\section*{Dirac electrons in the symmetric gauge: from guiding centres to a surface defect}

An electron of charge $-e$ ($e>0$) moves in the $xy$ plane in a uniform field $B>0$ along $+z$. The symmetric gauge is $\mathbf A=\tfrac12\mathbf B\times\mathbf r=\tfrac12B(-y,x,0)$. The kinetic momentum is $\boldsymbol\pi=\mathbf p+e\mathbf A$, and $l=\sqrt{\hbar/(eB)}$ is the magnetic length. At every \textbf{Predict}, cover the lines that follow and commit to an answer.

\subsection*{Problem 1. Find the conserved centre}

Show that
\begin{equation}
X=x-\frac{\pi_y}{eB},\qquad Y=y+\frac{\pi_x}{eB}
\end{equation}
commute with both components of $\boldsymbol\pi$, and find $[X,Y]$.

\textbf{Solution.} The kinetic momenta do not commute:
\begin{equation}
[\pi_x,\pi_y]=-i\hbar e(\partial_xA_y-\partial_yA_x)=-i\hbar eB .
\end{equation}
Therefore
\begin{equation}
[\pi_x,X]=-i\hbar+i\hbar=0,\qquad [\pi_y,Y]=-i\hbar+i\hbar=0,
\end{equation}
while $[\pi_x,Y]$ and $[\pi_y,X]$ vanish term by term. Any Hamiltonian built from $\boldsymbol\pi$ and spin matrices thus conserves $X$ and $Y$.

\textbf{Predict:} can $X$ and $Y$ be sharp together?

Since $X$ commutes with $\pi_x$, the second term of $Y$ drops out:
\begin{equation}
[X,Y]=[X,y]=-\frac{[\pi_y,y]}{eB}=\frac{i\hbar}{eB}=il^2 .
\end{equation}
They cannot: the two coordinates of the centre are conjugate to each other, with $|[X,Y]|=l^2$.

\subsection*{Problem 2. Count with two ladders}

Define
\begin{equation}
a=\frac{l}{\sqrt2\,\hbar}(\pi_x-i\pi_y),\qquad b=\frac{X+iY}{\sqrt2\,l}.
\end{equation}
Express $R^2=X^2+Y^2$ and $L_z=xp_y-yp_x$ through $a^\dagger a$ and $b^\dagger b$.

\textbf{Solution.} The commutators of Problem 1 give $[a,a^\dagger]=[b,b^\dagger]=1$, and $a,a^\dagger$ commute with $b,b^\dagger$. Label the joint eigenstates $|n,s\rangle$, where $a^\dagger a=n$ and $b^\dagger b=s$ take the values $0,1,2,\dots$ Multiplying out the definitions,
\begin{equation}
\pi_x^2+\pi_y^2=\frac{\hbar^2}{l^2}(2a^\dagger a+1),\qquad
R^2=l^2(2b^\dagger b+1).
\end{equation}
The squared guiding-centre radius therefore has the eigenvalues $(2s+1)l^2$.

\textbf{Predict:} does raising $s$ raise or lower $L_z$?

Insert the definitions of $X$ and $Y$ into $R^2$ and use $x\pi_y-y\pi_x=L_z+\tfrac12eBr^2$. The $r^2$ terms cancel:
\begin{equation}
R^2=\frac{\pi_x^2+\pi_y^2}{(eB)^2}-\frac{2L_z}{eB}
\quad\Longrightarrow\quad L_z=\hbar(a^\dagger a-b^\dagger b).
\end{equation}
Raising $s$ by one lowers $L_z$ by $\hbar$.

\subsection*{Problem 3. Add the Dirac spin}

Take the massless surface Hamiltonian, with speed $v$ and without a Zeeman term,
\begin{equation}
H=v(\sigma_x\pi_y-\sigma_y\pi_x)
=\varepsilon\begin{pmatrix}0&ia\\-ia^\dagger&0\end{pmatrix},
\qquad \varepsilon=\frac{\sqrt2\,\hbar v}{l}.
\end{equation}
Find its energies and the value of $J_z=L_z+\tfrac12\hbar\sigma_z$ in each eigenstate.

\textbf{Solution.} \textbf{Predict:} if the lower component is $|n,s\rangle$, what must the upper one be?

The operator $a$ links the lower component to the upper, so the upper one is $|n-1,s\rangle$. For $n\ge1$ and fixed $s$, the two spinors $(|n-1,s\rangle,0)$ and $(0,|n,s\rangle)$ span a space that $H$ maps into itself. There
\begin{equation}
H\to\varepsilon\sqrt n\begin{pmatrix}0&i\\-i&0\end{pmatrix},
\end{equation}
and with $\lambda=\pm1$
\begin{equation}
E=\lambda\varepsilon\sqrt n,\qquad
\Psi_{\lambda ns}=\frac1{\sqrt2}\begin{pmatrix}|n-1,s\rangle\\-i\lambda|n,s\rangle\end{pmatrix}.
\end{equation}
The remaining spinors, $\Psi_{0s}=(0,|0,s\rangle)$, have $E=0$. No energy contains $s$, because $H$ contains neither $b$ nor $b^\dagger$.

The upper component contributes $J_z/\hbar=(n-1-s)+\tfrac12$ and the lower one $(n-s)-\tfrac12$. These agree:
\begin{equation}
J_z=\hbar\left(n-s-\tfrac12\right),
\end{equation}
which also holds for $n=0$.

\subsection*{Problem 4. Draw the states}

Find $\phi_{ns}(\mathbf r)=\langle\mathbf r|n,s\rangle$.

\textbf{Solution.} Let $\zeta=(x+iy)/(\sqrt2\,l)$ and $\rho=|\zeta|^2=r^2/(2l^2)$. In the symmetric gauge
\begin{equation}
a=-i\left(\partial_\zeta+\tfrac12\bar\zeta\right),\qquad
b=\partial_{\bar\zeta}+\tfrac12\zeta .
\end{equation}
The conditions $a\phi_{00}=b\phi_{00}=0$ fix both derivatives of $\phi_{00}$, so the normalized solution is unique up to a phase: $\phi_{00}=e^{-\rho/2}/\sqrt{2\pi l^2}$. On a function $f(\bar\zeta)\,e^{-\rho/2}$, with $f$ independent of $\zeta$, the operator $b^\dagger=\tfrac12\bar\zeta-\partial_\zeta$ multiplies $f$ by $\bar\zeta$. Hence
\begin{equation}
\phi_{0s}=\frac{\bar\zeta^{\,s}e^{-\rho/2}}{\sqrt{2\pi l^2\,s!}} .
\end{equation}

\textbf{Predict:} $a^\dagger$ replaces $f$ by $i(\zeta-\partial_{\bar\zeta})f$. Which polynomials appear after $n$ steps?

Moving an exponential through the derivative and using the Rodrigues formula for the associated Laguerre polynomials gives, for $s\ge n$,
\begin{equation}
(\zeta-\partial_{\bar\zeta})^n\bar\zeta^{\,s}
=(-1)^ne^{\rho}\,\partial_{\bar\zeta}^{\,n}\!\left(e^{-\rho}\bar\zeta^{\,s}\right)
=(-1)^n n!\,\bar\zeta^{\,s-n}L_n^{(s-n)}(\rho).
\end{equation}
For $s<n$ the identity $L_n^{(-m)}(\rho)=(-\rho)^m\frac{(n-m)!}{n!}L_{n-m}^{(m)}(\rho)$ with $m=n-s$ turns this into $(-1)^s s!\,\zeta^{n-s}L_s^{(n-s)}(\rho)$. Write $k=\min(n,s)$ and $K=\max(n,s)$. Both cases then read
\begin{equation}
\phi_{ns}=\frac{i^n(-1)^k}{\sqrt{2\pi l^2}}\sqrt{\frac{k!}{K!}}\;
g_{ns}\,e^{-\rho/2}L_k^{(K-k)}(\rho),\qquad
g_{ns}=\begin{cases}\bar\zeta^{\,s-n}&s\ge n\\ \zeta^{\,n-s}&s<n.\end{cases}
\end{equation}
Up to a constant factor, each $\phi_{ns}$ is a Laguerre polynomial in $r^2/(2l^2)$ times a Gaussian, a power of $r$ and the phase $e^{i(n-s)\theta}$, where $\theta$ is the polar angle.

\subsection*{Problem 5. Put a defect on the Bi$_2$Te$_3$ surface}

Model the surface electrons by the $H$ of Problem 3, with an assumed $\hbar v=250$ meV\,nm, in a field of 10 T. A nonmagnetic point defect at the origin adds the potential energy
\begin{equation}
U(r)=U_0e^{-r^2/(2w^2)}
\end{equation}
times the unit spin matrix. Assume $U_0=10$ meV and $w=10\,a_0$, where $a_0=4.386$ \AA{} is the in-plane lattice constant (compiled value, Luo 2012). Find the first-order energies of the $n=0$ level.

\textbf{Solution.} The scales of the model are $l=8.11$ nm, $\varepsilon=43.6$ meV and $w=4.39$ nm. Since $0\le U\le U_0$, the potential raises each energy by at most $U_0$. Here $U_0<\varepsilon$, so the states that start at $E=0$ stay separated from those that start at $\pm\varepsilon$.

\textbf{Predict:} must a large matrix be diagonalized, given that the level is degenerate in $s$?

No. $U$ commutes with $J_z$, and the states $\Psi_{0s}$ have different values $J_z=-\hbar(s+\tfrac12)$. The matrix of $U$ within the level is already diagonal. With $d^2r\to2\pi l^2d\rho$ after the angular integral, its elements are
\begin{equation}
\Delta E_s=\frac{U_0}{s!}\int_0^\infty\rho^s e^{-\rho(1+l^2/w^2)}d\rho
=U_0\,q^{\,s+1},\qquad q=\frac{w^2}{w^2+l^2}.
\end{equation}

\textbf{Predict:} which guiding centres feel the defect most?

Replace $s$ by the guiding-centre radius, $s+1=\tfrac12(R^2/l^2+1)$:
\begin{equation}
\Delta E=U_0\,q^{\,(R^2/l^2+1)/2}.
\end{equation}
Because $0<q<1$, the shift falls as $R$ grows, and the innermost state moves most. For this model $q=0.226$, and the first three states are:

\begin{center}
\begin{tabular}{cccc}
$s$ & $J_z/\hbar$ & $R$ (nm) & $\Delta E_s$ (meV)\\ \hline
0 & $-1/2$ & 8.11 & 2.26\\
1 & $-3/2$ & 14.1 & 0.511\\
2 & $-5/2$ & 18.1 & 0.116
\end{tabular}
\end{center}

Without the defect these states share one energy, since $H$ does not contain the guiding centre. The defect potential depends on position, and to first order it turns the label $s$ into a ladder of energies whose successive shifts have the constant ratio $q$.

The first-order result of Problem 5, $\Delta E_s=U_0\,q^{\,s+1}$, is plotted against the field $B$ for the three innermost states, with $U_0=10$ meV and $w=4.39$ nm held fixed. At each field the curves are equally spaced on the logarithmic axis, which is the constant ratio $q$. As $B$ grows, $l$ shrinks and $q$ rises, so all three shifts increase and the spacing on this axis narrows.

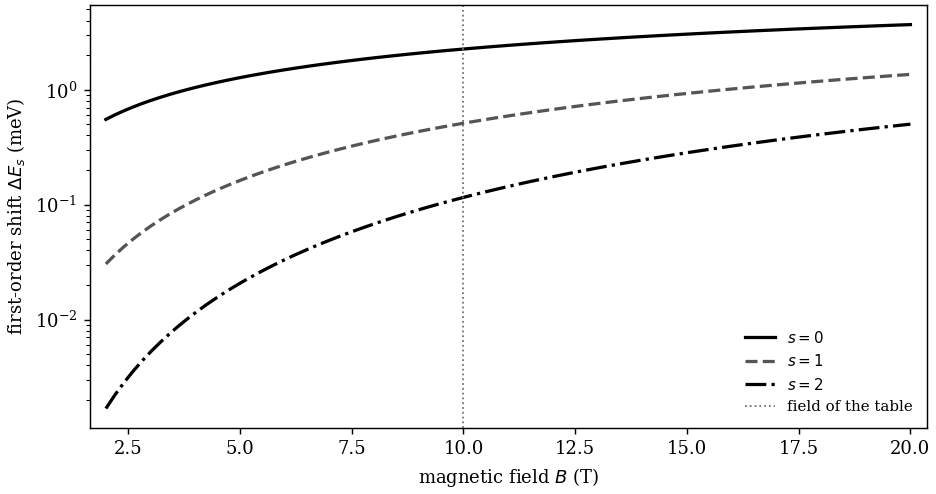

